# Recovery ceiling of a palladium-membrane hydrogen purifier

A mixture of hydrogen and argon from an annealing furnace enters a purifier at total pressure $P$ with hydrogen mole fraction $x$, where $0<x<1$. A palladium membrane passes hydrogen and holds back argon. Pure hydrogen, the permeate, is drawn off at pressure $p$; the remaining gas, the retentate, leaves at pressure $P$. If $xP>p>0$, the fraction $r$ of the fed hydrogen that can be recovered is bounded, even for infinite membrane area, by

$$r^*=1-\frac{p\,(1-x)}{x\,(P-p)} .$$

The comments below are attached to the phrases and steps on which this statement rests.

## Comments on the statement

**On "pressure".** Both $P$ and $p$ are absolute pressures. The hydrogen partial pressure in the retentate is $yP$, where $y$ is the local hydrogen mole fraction. It starts at $xP$ and falls as hydrogen leaves.

**On "recovered".** Amounts of hydrogen are counted as $\mathrm{H_2}$ molecules. Per mole of feed, $xr$ moles have permeated and $x(1-r)$ moles of hydrogen remain beside $1-x$ moles of argon. The retentate has therefore shrunk to $1-xr$ moles, and its hydrogen fraction is

$$y(r)=\frac{x(1-r)}{1-xr}.$$

**On the factor $(1-x)/(P-p)$.** Suppose the hydrogen partial pressure has dropped to $p$. The argon then has partial pressure $P-p$, so each mole of argon holds back $p/(P-p)$ moles of hydrogen. The feed brought $x/(1-x)$ moles of hydrogen per mole of argon. The quotient of these two ratios is the unrecovered fraction $1-r^*$. What remains to be shown is that the partial pressure cannot fall below $p$, and that it can come as close to $p$ as desired. The two derivations do this by different means.

**On a tempting shortcut.** Comparing partial pressures alone suggests a recovery of $1-p/(xP)$. That expression treats the total retentate flow as constant. Its relation to the ceiling follows by putting the ceiling over a common denominator:

$$r^*=\frac{xP-p}{x(P-p)},\qquad 1-\frac{p}{xP}=\frac{xP-p}{xP}=r^*\left(1-\frac pP\right).$$

The shortcut is thus too low by the factor $1-p/P$.

**On numbers.** Take a feed with $x=$ 0.4, a retentate pressure of 900 kPa and a permeate pressure of 100 kPa. The feed partial pressure is 360 kPa, which exceeds $p$. The ceiling is $r^*=$ 0.812, whereas the shortcut gives 0.722. At the ceiling one mole of feed has yielded 0.325 mol of pure hydrogen and left 0.675 mol of retentate with hydrogen fraction 0.111. These conditions are kept in all later examples unless a changed value is stated.

## First derivation: Gibbs energy of a parcel of gas

**On the choice of potential.** Follow one mole of feed as a closed parcel. It exchanges hydrogen with a permeate space through the membrane, and the hydrogen content of the membrane itself stays constant. The retentate is held at $P$ by one piston and the permeate at $p$ by another; both spaces are at temperature $T$. With volumes $V_1$ and $V_2$, the first law reads

$$dU=\delta Q-P\,dV_1-p\,dV_2 .$$

The second law gives $\delta Q\le T\,dS$. At constant $T$, $P$ and $p$ it follows that

$$d\left(U-TS+PV_1+pV_2\right)\le 0 .$$

The bracket is the sum $G$ of the Gibbs energies of the two spaces, each taken at its own pressure. Unequal pressures are therefore no obstacle to using $G$.

**On writing it out.** Let $m$ be the amount permeated, in moles per mole of feed. The retentate contains $h=x-m$ of hydrogen and $a=1-x$ of argon. For ideal gases the chemical potential of a component is $\mu^\circ(T)+RT\ln(\text{partial pressure}/p^\circ)$, with $p^\circ$ a reference pressure. Terms that do not depend on $m$ can be dropped. What is left, divided by $RT$, is

$$g(m)=h\ln\frac{h}{h+a}+a\ln\frac{a}{h+a}+m\ln\frac pP .$$

The last term arises because each permeated mole exchanges the pressure $P$ for $p$ in the logarithm.

**On the derivative.** Differentiate the two mixing terms with respect to $h$. The logarithms contribute $\ln[h/(h+a)]$, and their arguments contribute

$$1-\frac{h}{h+a}-\frac{a}{h+a}=0 .$$

Since $dh=-dm$,

$$\frac{dg}{dm}=-\ln\frac{h}{h+a}+\ln\frac pP=-\ln\frac{yP}{p},\qquad y=\frac{h}{h+a}.$$

The transfer of a small amount of hydrogen lowers $G$ if $yP>p$ and raises it if $yP<p$. At the inlet $y=x$, so the condition $xP>p$ is the condition for permeation to begin.

**On there being one stopping point.** A second differentiation gives

$$\frac{d^2g}{dm^2}=\frac{a}{h(h+a)}>0 .$$

The function $g$ is convex. It falls from $m=0$ to a single minimum and rises beyond it. At the minimum $yP=p$, hence

$$\frac{h}{h+a}=\frac pP\quad\Longrightarrow\quad h=\frac{a\,p}{P-p}=\frac{(1-x)\,p}{P-p}.$$

The recovered fraction there is $1-h/x$, which is $r^*$.

**On why the minimum is a barrier.** The second law as used above applies to each small step. The amount $m$ changes continuously, so a parcel could pass the minimum by a further transfer into the permeate alone, and that transfer would raise $G$. The inequality $dG\le0$ forbids it. Hence $r\le r^*$, with equality when the parcel has come to equilibrium with the permeate.

**On why comparing the end states is not enough.** One might demand merely that $G$ be lower at the end than at the start. For complete recovery, $h\to0$, this difference is

$$g(x)-g(0)=x\ln\frac{p}{xP}-(1-x)\ln(1-x).$$

In the example it equals −0.206, a negative number. The end-state comparison would thus admit complete recovery, far above the ceiling. The early transfers release more Gibbs energy than the late ones would need. A passive membrane has no store or coupling that carries this energy from the early steps to the late ones, so the bound has to be applied step by step.

The Gibbs energy falls to a minimum at the ceiling $r^*$ and then rises, yet towards complete recovery it is still below its starting value. The curve shows $g(m)-g(0)$ against the recovered fraction $r=m/x$, with $x=$ 0.4, $P=$ 900 kPa and $p=$ 100 kPa held fixed. The rising part to the right of the ceiling is the barrier that the end-state comparison overlooks.

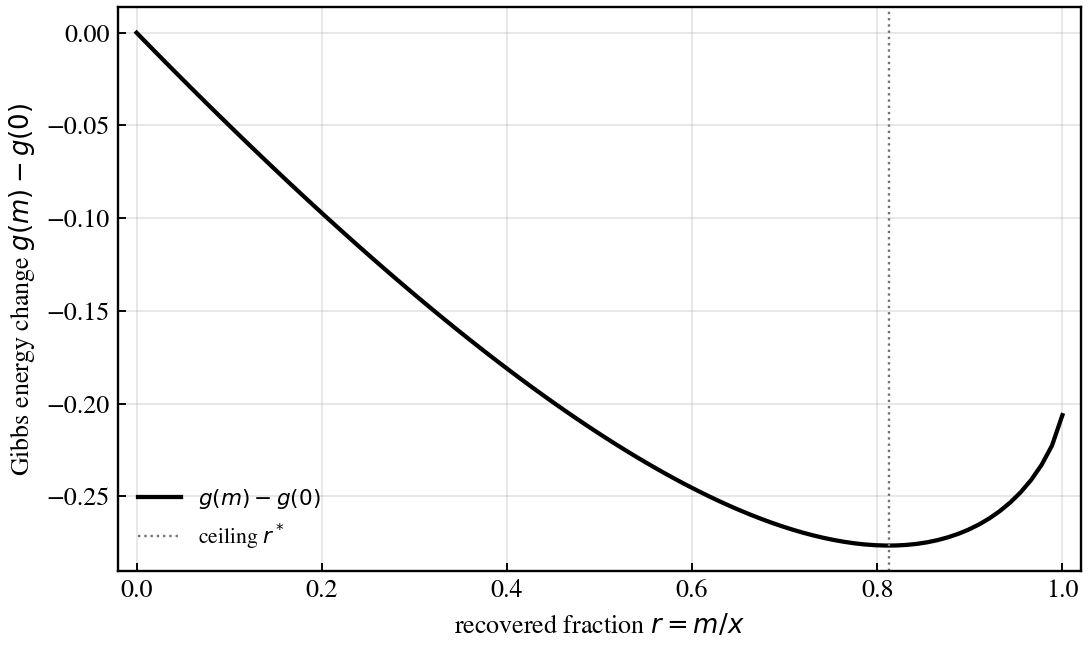

## Second derivation: the membrane area that a recovery demands

**On the flux law.** This route uses no Gibbs energy. It starts from transport through the metal. By Sieverts' law, a metal surface in equilibrium with hydrogen of partial pressure $\pi_H$ holds dissolved hydrogen atoms at concentration $S\sqrt{\pi_H}$, provided the solution is dilute. With a constant diffusivity $D$ and membrane thickness $\ell$, Fick's law gives the steady atomic flux. Two atoms make one molecule, so the molecular flux is

$$J=K\left(\sqrt{\pi_H}-\sqrt p\right),\qquad K=\frac{DS}{2\ell}.$$

**On the balance along the channel.** Let the feed flow be $F$ in moles per time. The retentate moves in plug flow, without mixing along the channel. Argon keeps its flow $F(1-x)$ throughout. The hydrogen flow $n$ stands to the argon flow as their partial pressures:

$$n=F(1-x)\frac{\pi_H}{P-\pi_H},\qquad \frac{dn}{d\pi_H}=\frac{F(1-x)\,P}{(P-\pi_H)^2}.$$

Over a membrane element $dA$ the channel loses $-dn=J\,dA$. The area needed to bring the partial pressure from $xP$ down to an outlet value $\pi_o$ is therefore

$$A=\frac{F(1-x)P}{K}\int_{\pi_o}^{xP}\frac{d\pi_H}{(P-\pi_H)^2\left(\sqrt{\pi_H}-\sqrt p\right)} .$$

**On removing the units.** Put $s=\sqrt{\pi_H/P}$ and $b=\sqrt{p/P}$, and measure the area by $\alpha=AK\sqrt P/F$. Then

$$\alpha=(1-x)\int_{s_o}^{\sqrt x}\frac{2s\,ds}{(1-s^2)^2(s-b)} .$$

**On the integral.** Partial fractions give the antiderivative

$$\Phi(s)=\frac{2b\ln(s-b)}{(1-b^2)^2}-\frac{\ln(1-s)}{2(1-b)^2}+\frac{\ln(1+s)}{2(1+b)^2}+\frac{1}{2(1-b)(1-s)}-\frac{1}{2(1+b)(1+s)},$$

so that $\alpha=(1-x)\left[\Phi(\sqrt x)-\Phi(s_o)\right]$. On the range $b<s\le\sqrt x<1$ every term is finite. As $s_o$ approaches $b$ from above, the first logarithm tends to minus infinity and the required area grows without bound. The other terms stay finite.

**On passing from area to recovery.** The integrand is positive, so $\alpha$ increases steadily from zero to infinity as $s_o$ runs from $\sqrt x$ down to $b$. Each finite area thus belongs to one outlet value with $s_o>b$, that is, $\pi_o>p$. The outlet hydrogen flow increases with $\pi_o$, hence

$$r=1-\frac{n_o}{Fx}=1-\frac{(1-x)\,\pi_o}{x\,(P-\pi_o)}<1-\frac{(1-x)\,p}{x\,(P-p)}=r^* .$$

As the area tends to infinity, $\pi_o\to p$ and $r\to r^*$. The ceiling is the least upper bound, and no finite area reaches it.

**On the price of the last percent.** The distance to the ceiling follows by subtracting the two expressions for the recovery:

$$r^*-r=\frac{1-x}{x}\,\frac{s_o^2-b^2}{(1-s_o^2)(1-b^2)} .$$

Close to the ceiling it is proportional to $s_o-b$, while $\alpha$ contains $-\ln(s_o-b)$. In this limit each further tenfold reduction of the shortfall adds the same amount of area,

$$\Delta\alpha=(1-x)\frac{2b}{(1-b^2)^2}\ln 10 ,$$

which is 1.17 in the example.

**On a well-mixed channel.** Suppose the retentate is stirred so that the outlet composition prevails everywhere. The flux then has its outlet value over the whole membrane, and the balance $Fxr=JA$ gives

$$\alpha_{\rm mix}=\frac{xr}{s_o-b}.$$

A positive recovery again requires $s_o>b$, and $\alpha_{\rm mix}\to\infty$ as $s_o\to b$. The ceiling is the same, but the approach is slower: the area grows as the inverse of the shortfall instead of its logarithm. For any recovery between zero and the ceiling the mixed channel needs more area, because in plug flow every element before the outlet works at a larger flux. The example gives:

| Recovery as a share of $r^*$ | $\alpha$, plug flow | $\alpha$, well mixed |
|---|---|---|
| 0.9 | 1.72 | 5.18 |
| 0.99 | 2.95 | 50.8 |
| 0.999 | 4.13 | 506 |

**On the square root.** The ceiling does not depend on the exponent in the flux law. Replace the law by $J=K_\nu(\pi_H^\nu-p^\nu)$ with constants $K_\nu>0$ and $\nu>0$. Near $\pi_H=p$ the bracket behaves as $\nu p^{\nu-1}(\pi_H-p)$. The area integral again diverges logarithmically at $\pi_o=p$, and it is finite for every $\pi_o$ between $p$ and $xP$. The exponent changes the area for a given recovery, while the limit stays at $r^*$.

**On a perfect vacuum behind the membrane.** The condition $p>0$ matters for the words "infinite area". With $p=0$ the formula gives $r^*=1$. The factor $s$ in the numerator of the integrand now cancels the factor $s-b=s$ below it, and the area for complete recovery is finite under the square-root law:

$$\alpha_0=(1-x)\int_0^{\sqrt x}\frac{2\,ds}{(1-s^2)^2}=\sqrt x+(1-x)\,\mathrm{artanh}\sqrt x .$$

For the example feed $\alpha_0=$ 1.08. In this limiting case the model attains its ceiling.

## What each route assumes

**Shared premises.** Argon does not cross the membrane, and hydrogen leaves the retentate by permeation alone. The permeate is pure hydrogen at one pressure $p$, and the retentate has one total pressure $P$. Both routes use the argon as a fixed reference amount, and both treat the gas as ideal.

**The Gibbs route.** It assumes a common temperature on both sides, a passive membrane with constant hydrogen content, and parcels that do not mix with one another. It requires no flux law, no diffusivity and no thickness. In return it yields the equilibrium limit without the area needed to approach it.

**The transport route.** It assumes steady plug flow, equilibrium between each membrane surface and the adjacent gas, a dilute solution of hydrogen in the metal, and a constant diffusivity. It also assumes that the gas at the membrane surface has the mean composition of its cross-section. The second law is not invoked: the direction of transfer is contained in the flux law, which vanishes at $\pi_H=p$. In return this route yields the area as well as the limit.

**On a membrane of uneven quality.** If $K$ varies along the channel, the balance $-dn=K(\sqrt{\pi_H}-\sqrt p)\,dA$ shows that $\int K\,dA$ takes the place of $KA$. The ceiling is unchanged, and it is approached when this integral grows without bound.

## Comments on use

**On which pressure to change.** The ceiling depends on the two pressures through their ratio alone. Solving $y(r)P=p$ for that ratio gives the requirement for a target recovery $r$:

$$\frac Pp>\frac{1-xr}{x(1-r)} .$$

The inequality is strict because the area is finite. For a target of 0.95 in the example, the retentate pressure must exceed 3100 kPa if the permeate stays at 100 kPa. Alternatively, the permeate pressure must lie below 29.0 kPa if the retentate stays at 900 kPa.

**On a second purifier in series.** Let the retentate of one unit, with hydrogen fraction $y_1$, feed a second unit at the same $P$ and $p$. The unrecovered fraction after the first unit is the quotient of hydrogen-to-argon ratios,

$$1-r_1=\frac{y_1/(1-y_1)}{x/(1-x)} .$$

The second unit can at best leave the fraction $[p/(P-p)]/[y_1/(1-y_1)]$ of what it receives. In the product $y_1$ cancels, and the overall ceiling is again $r^*$. The second unit adds area and leaves the limit where it was.

**On a second unit at lower permeate pressure.** The same cancellation shows what does help. If the second unit draws off its hydrogen at $p_2<p$, the overall ceiling becomes

$$1-\frac{p_2(1-x)}{x(P-p_2)} .$$

With $p_2=$ 20 kPa it rises from 0.812 to 0.966. The first unit still delivers its share at the higher pressure $p$, so a pump behind the second unit has to handle the remainder alone.

**On $xP\le p<P$.** In this range the formula gives zero or a negative number. At $xP=p$ the derivative $dg/dm$ vanishes at the start, and for $xP<p$ it is positive there, so no hydrogen passes into the permeate. A negative value describes the reverse transfer: hydrogen supplied at $p$ on the permeate side enters the retentate until $yP=p$. Without such a supply the recovery is zero.